# Wavevector decomposition of the exchange-correlation energy: limits and scaling

## From the hole to a single integral

**Student:** The exchange-correlation energy describes the attraction between an electron and its hole in real space. How can part of it belong to a wavevector?

**Lecturer:** Take $N$ nonrelativistic electrons of mass $m$ with repulsion $\lambda e^2/u$ at distance $u$, where $e^2$ is the squared charge divided by $4\pi\epsilon_0$. Let a local potential hold the density $n(\mathbf r)$ fixed while the ground state changes continuously from the Kohn–Sham determinant at $\lambda=0$ to the physical state at $\lambda=1$. Write the pair density, normalised to $N(N-1)$, as $n(\mathbf r)[n(\mathbf r')+n_{xc}^\lambda(\mathbf r,\mathbf r')]$. The hole $n_{xc}^\lambda$ then integrates to $-1$ over $\mathbf r'$. The Hellmann–Feynman theorem gives the adiabatic-connection formula

$$E_{xc}=\frac N2\int d^3u\,\frac{e^2}{u}\,\bar n_{xc}(\mathbf u),\qquad \bar n_{xc}(\mathbf u)=\frac1N\int_0^1d\lambda\int d^3r\,n(\mathbf r)\,n_{xc}^\lambda(\mathbf r,\mathbf r+\mathbf u).$$

Define the averaged structure factor by

$$\bar S(\mathbf k)-1=\int d^3u\,\exp(-i\mathbf k\cdot\mathbf u)\,\bar n_{xc}(\mathbf u).$$

The normalisation of the hole means $\bar S(0)=0$. The transform of $1/u$ is $4\pi/k^2$, so Parseval's theorem gives

$$E_{xc}=\frac N2\int\frac{d^3k}{(2\pi)^3}\,\frac{4\pi e^2}{k^2}\,[\bar S(\mathbf k)-1].$$

**Student:** The factor $1/k^2$ diverges. Doesn't the neighbourhood of $k=0$ swamp the rest?

**Lecturer:** The volume element $4\pi k^2dk$ cancels it. With $\bar S(k)$ the average over directions, the energy per electron is

$$\varepsilon_{xc}=\frac{e^2}{\pi}\int_0^\infty dk\,[\bar S(k)-1].$$

Cut this integral at $k=K$ and call the lower and upper parts $\varepsilon_{xc}^<$ and $\varepsilon_{xc}^>$. If $\bar S$ is continuous at the origin, the leading term for small $K$ is $\varepsilon_{xc}^<\simeq-e^2K/\pi$, whatever the density. That value is also a lower bound at any $K$. Indeed, if $S_\lambda$ is the structure factor before the coupling average, $NS_\lambda(\mathbf k)$ is the variance of $\sum_j\exp(-i\mathbf k\cdot\mathbf r_j)$, so $\bar S\ge0$.

**Student:** What does such a cut mean in terms of distance?

**Lecturer:** Transforming the Coulomb factor back with $k<K$ replaces $e^2/u$ by

$$v_<(u)=\frac{2e^2}{\pi}\,\frac{\mathrm{Si}(Ku)}{u},$$

where Si is the sine integral. This tends to $e^2/u$ for $Ku\gg1$ and levels off at $2e^2K/\pi$ for $Ku\ll1$. A hole much smaller than $1/K$ samples that plateau with weight $-1$, and the prefactor $1/2$ turns the product into $-e^2K/\pi$ again.

## What dimensions fix

**Student:** Even in jellium I have $n$, $K$, $e^2$, $m$ and $\hbar$. Must I vary all five?

**Lecturer:** Take jellium to be a uniform, unpolarised electron fluid on a neutralising background, in the thermodynamic limit, with $k_F=(3\pi^2n)^{1/3}$. Five quantities built from mass, length and time leave two pure numbers,

$$y=\frac K{k_F},\qquad r_s=\frac{(9\pi/4)^{1/3}}{k_Fa_0},\qquad\text{with }a_0=\frac{\hbar^2}{me^2}.$$

Hence $\varepsilon_{xc}^<$ is $e^2k_F$ times a function of $y$ and $r_s$. Exchange is the energy obtained from the $\lambda=0$ hole, and correlation is the remainder. The plane-wave determinant contains neither $e^2$ nor $m$, so $r_s$ drops out of that function for exchange. The exchange energy per electron therefore scales as $n^{1/3}$, and its share below the cut is a function of $y$.

**Student:** Dimensions don't give me that function.

**Lecturer:** It follows from the Fermi sphere. A density fluctuation with $\mathbf k\ne0$ moves an electron, with its spin unchanged, to an empty state displaced by $\mathbf k$. Thus the exchange structure factor $S_x$ is the fraction of the sphere that lands outside it on displacement. The remainder is a lens made of two spherical caps. With $x=k/k_F\le2$,

$$1-S_x=\frac32\int_{x/2}^1(1-z^2)\,dz=\frac{(2-x)^2(4+x)}{16},$$

that is,

$$S_x=\frac{3k}{4k_F}-\frac{k^3}{16k_F^3}\qquad(k\le2k_F).$$

Above $2k_F$ the spheres do not overlap and $S_x=1$. Integration gives the total and the share $W$ below the cut:

$$\varepsilon_x=-\frac{3e^2k_F}{4\pi},\qquad W(y)=\frac{\varepsilon_x^<}{\varepsilon_x}=\frac{4y}{3}-\frac{y^2}{2}+\frac{y^4}{48}\quad(y\le2),$$

with $W=1$ for $y\ge2$.

## Small and large cuts

**Student:** The range ends at $2k_F$. Shouldn't a cut at $k_F$ halve the energy?

**Lecturer:** The weight $1-S_x$ falls from 1 at $x=0$ to $5/16$ at $x=1$, so the lower half counts for more: $W(1)=41/48$, leaving $7/48$ above. To see the two regimes, factor the polynomial about each end, with $\delta=2-y$:

$$W=\frac{4y}{3}\left(1-\frac{3y}{8}+\frac{y^3}{64}\right),\qquad 1-W=\frac{\delta^3}{6}\left(1-\frac\delta8\right).$$

For small $y$ the leading term reproduces $-e^2K/\pi$, and the relative correction $-3y/8$ comes from the initial slope of $S_x$. For small $\delta$ the lens volume closes quadratically, so the energy above the cut vanishes as a cube.

**Student:** Then which regime is $y=1$ in?

**Lecturer:** Define the crossover as the point where the two first relative corrections are equal, $3y/8=\delta/8$. That gives $y=1/2$. The energy itself is halved at the root of $W=1/2$, which is $y_{1/2}$ = 0.450. By either measure $y=1$ lies on the large-cut side. There the leading term $\delta^3/6$ gives $1/6$ in place of $7/48$, whereas $4y/3$ gives $4/3$ in place of $41/48$.

The plot below shows the shares $W$ and $1-W$, which are the same at every density, on a logarithmic scale together with their leading terms $4y/3$ and $\delta^3/6$. The two shares cross at $y_{1/2}$ = 0.450. Each leading term lies above its exact curve: $4y/3$ pulls away from $W$ as the cut rises, while $\delta^3/6$ closes in on $1-W$ and is already near it at $y=1$.

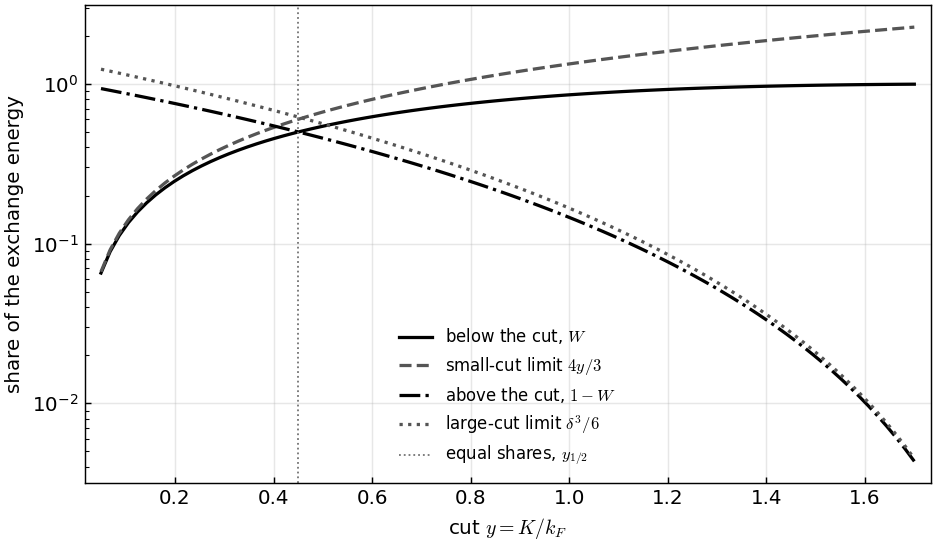

## Numbers for aluminium jellium

**Student:** How many electronvolts are at stake in an aluminium line?

**Lecturer:** Model its interior as jellium with an assumed density of 1.8 × 10²³ cm⁻³; all the energies that follow belong to this model. Then $r_s$ = 2.08, $k_F$ = 17.5 nm⁻¹ and $\varepsilon_x$ = −6.00 eV. The cut at $k_F$ corresponds to a length $1/K$ of 0.0572 nm. It puts −5.13 eV per electron, or 85.4 %, below the cut and −0.876 eV above it. The table follows the split as the cut moves, with the lower bound in the last column.

| $y$ | $W$ | $\varepsilon_x^<$ (eV) | $\varepsilon_x^>$ (eV) | $-e^2K/\pi$ (eV) |
|---|---|---|---|---|
| 1/4 | 0.302 | −1.81 | −4.19 | −2.00 |
| 1/2 | 0.543 | −3.26 | −2.74 | −4.00 |
| 1 | 0.854 | −5.13 | −0.876 | −8.01 |
| 3/2 | 0.980 | −5.89 | −0.117 | −12.0 |

## Density at a fixed cut

**Student:** You hid the density by tying $K$ to $k_F$. What if I hold $K$ fixed and compress the gas?

**Lecturer:** Then $y\propto n^{-1/3}$. At high density, $k_F\gg K$,

$$\varepsilon_x^<=-\frac{e^2K}{\pi}\left(1-\frac{3K}{8k_F}+\dots\right),\qquad \varepsilon_x^>=-\frac{3e^2k_F}{4\pi}\left(1-\frac{4K}{3k_F}+\dots\right).$$

The lower part saturates, and the upper part carries the growth as $n^{1/3}$. The two are equal at $n=K^3/(3\pi^2y_{1/2}^3)$.

At low density the upper part vanishes once $2k_F\le K$, that is, for $n\le n_*=K^3/(24\pi^2)$. Just above this threshold put $n=n_*(1+\eta)$. Then $k_F=K(1+\eta)^{1/3}/2$ and $\delta=(2\eta/3)(1-2\eta/3+\dots)$, so

$$\varepsilon_x^>=-\frac{e^2K\eta^3}{54\pi}\left(1-\frac{7\eta}{4}+\dots\right).$$

With $K$ frozen at 17.5 nm⁻¹, the threshold is 2.25 × 10²² cm⁻³, one eighth of the assumed density. The two parts become equal at 1.97 × 10²⁴ cm⁻³.

## Spin polarisation

**Student:** If $41/48$ of the exchange lies below $k_F$, can't I drop the rest when I compare spin states?

**Lecturer:** Introduce $\zeta=(n_\uparrow-n_\downarrow)/n$ between 0 and 1, at fixed $n$ and $K$ with $y<2$, and let $k_F$ and $\varepsilon_x$ keep their unpolarised values. Each spin has its own sphere of radius $k_F(1\pm\zeta)^{1/3}$ and holds a fraction $(1\pm\zeta)/2$ of the electrons. Exchange acts within each sphere, so

$$\frac{\varepsilon_x^<(\zeta)}{\varepsilon_x}=\frac12\sum_\pm(1\pm\zeta)^{4/3}\,W\!\left(\frac{y}{(1\pm\zeta)^{1/3}}\right).$$

Setting $W=1$ gives the total, $1+2\zeta^2/9+O(\zeta^4)$. While both arguments of $W$ stay below 2, the terms in $y$ and $y^4$ are independent of $\zeta$. The term in $y^2$ acquires the factor $\frac12\sum_\pm(1\pm\zeta)^{2/3}=1-\zeta^2/9+\dots$, and therefore

$$\frac{\varepsilon_x^<(\zeta)}{\varepsilon_x}=W(y)+\frac{y^2\zeta^2}{18}+O(\zeta^4).$$

The region below the cut supplies a fraction $y^2/4$ of the $\zeta^2$ term. At $K=k_F$ you would be dropping three quarters of the exchange energy gained by a weak polarisation.

**Student:** That expansion needs both spheres to be large enough. What happens as the minority sphere shrinks?

**Lecturer:** Its argument reaches 2 at $\zeta=1-y^3/8$, which is $7/8$ for our cut. Beyond that point the minority exchange lies wholly below the cut and scales as $(1-\zeta)^{4/3}$. The first-order change near full polarisation thus comes from the majority sphere. With $y_1=2^{-1/3}y$, the share of the polarised gas's exchange below the cut is

$$W(y_1)+\frac{y_1W'(y_1)}{6}(1-\zeta)+O\big((1-\zeta)^{4/3}\big).$$

At $y=1$ the constant term is 0.752 and the coefficient of $1-\zeta$ is 0.0769.

## Restoring the coupling

**Student:** All those results are for $\lambda=0$. What became of the coupling average?

**Lecturer:** To evaluate it I add a premise, for the unpolarised gas. By the $f$-sum rule, the mean excitation energy of a density fluctuation is $t_k/S_\lambda$, where $t_k=\hbar^2k^2/2m$. Assume as a model that its square equals $(t_k/S_x)^2+\lambda(\hbar\omega_p)^2$, with $\omega_p^2=4\pi ne^2/m$. This returns $S_x$ at $\lambda=0$ and the plasma energy for coupling $\lambda$ as $k\to0$. Solving for $S_\lambda$ and integrating over $\lambda$ gives

$$S_\lambda=\frac{S_x}{\sqrt{1+\lambda g^2}},\qquad \bar S=\frac{2S_x}{1+\sqrt{1+g^2}},\qquad g=\frac{pS_x}{x^2},$$

where, with $E_F=\hbar^2k_F^2/2m$,

$$p=\frac{\hbar\omega_p}{E_F}=\left(\frac{16}{3\pi k_Fa_0}\right)^{1/2}\propto r_s^{1/2}.$$

I take the model for $p\le4$. The effective coupling $g$ falls monotonically with $x$, so long waves are strongly coupled and short waves weakly.

**Student:** Do the two limits of the cut survive?

**Lecturer:** For $g\gg1$ we have $\bar S=(2S_x/g)(1-1/g+\dots)$. At small $x$ and $y$ this gives

$$\bar S=\frac{2x^2}{p}\left(1-\frac{4x}{3p}+\dots\right),\qquad \varepsilon_{xc}^<=-\frac{e^2K}{\pi}\left(1-\frac{2y^2}{3p}+\dots\right).$$

The leading energy survives, because the normalisation of the hole fixes it. Correlation cancels the linear term of $S_x$, so the first relative correction becomes quadratic in $y$.

For $g\ll1$ we have $\bar S=S_x(1-g^2/4+\dots)$. At large $x$ this leaves $\bar S-1\simeq-p^2/(4x^4)$, and hence $\varepsilon_{xc}^>\simeq-e^2k_Fp^2/(12\pi y^3)$ for large $y$. Correlation has a tail where exchange has none.

The crossover $g=1$ is a quadratic equation for $x$. Its positive root, with the expansion for small $p$, is

$$x_c=\sqrt{12+\frac{64}{p^2}}-\frac8p=\frac{3p}{4}\left(1-\frac{3p^2}{64}+\dots\right).$$

It passes through $x_c=1$ at $p=16/11$, or $r_s$ = 2.39.

**Student:** At high density $p$ is small. Why not expand the whole integral in $p^2$?

**Lecturer:** Because $g$ remains large below $x_c$. For $x_c\ll x\ll1$ the expansion gives $\bar S-S_x\simeq-27p^2/(256x)$, whose integral is logarithmic and is cut off at $x$ of order $p$. The regions on either side contribute terms of order $p^2$. The model's correlation energy per electron as $r_s\to0$ is therefore

$$\varepsilon_c=\frac{e^2}{a_0}\left[\frac{9}{32\pi^2}\ln r_s+O(1)\right].$$

Since $\varepsilon_x\propto1/r_s$, the ratio $\varepsilon_c/\varepsilon_x$ vanishes as $r_s\ln(1/r_s)$. The difference $\bar S-S_x$ has one sign, so its contribution on each side of the cut vanishes relative to $\varepsilon_x$ too, and the share of $\varepsilon_{xc}$ below $k_F$ tends to $41/48$.

**Student:** And at the density assumed for aluminium?

**Lecturer:** There $p$ = 1.36 and $x_c$ = 0.941, so the crossover lies just below the cut. Numerical integration of the model's $\bar S-1$ gives $\varepsilon_{xc}$ = −7.56 eV, of which −6.04 eV comes from below $k_F$ and −1.53 eV from above. Correlation lowers the energy on both sides of the cut, and it reduces the share below $k_F$ from 85.4 % for exchange to 79.8 %.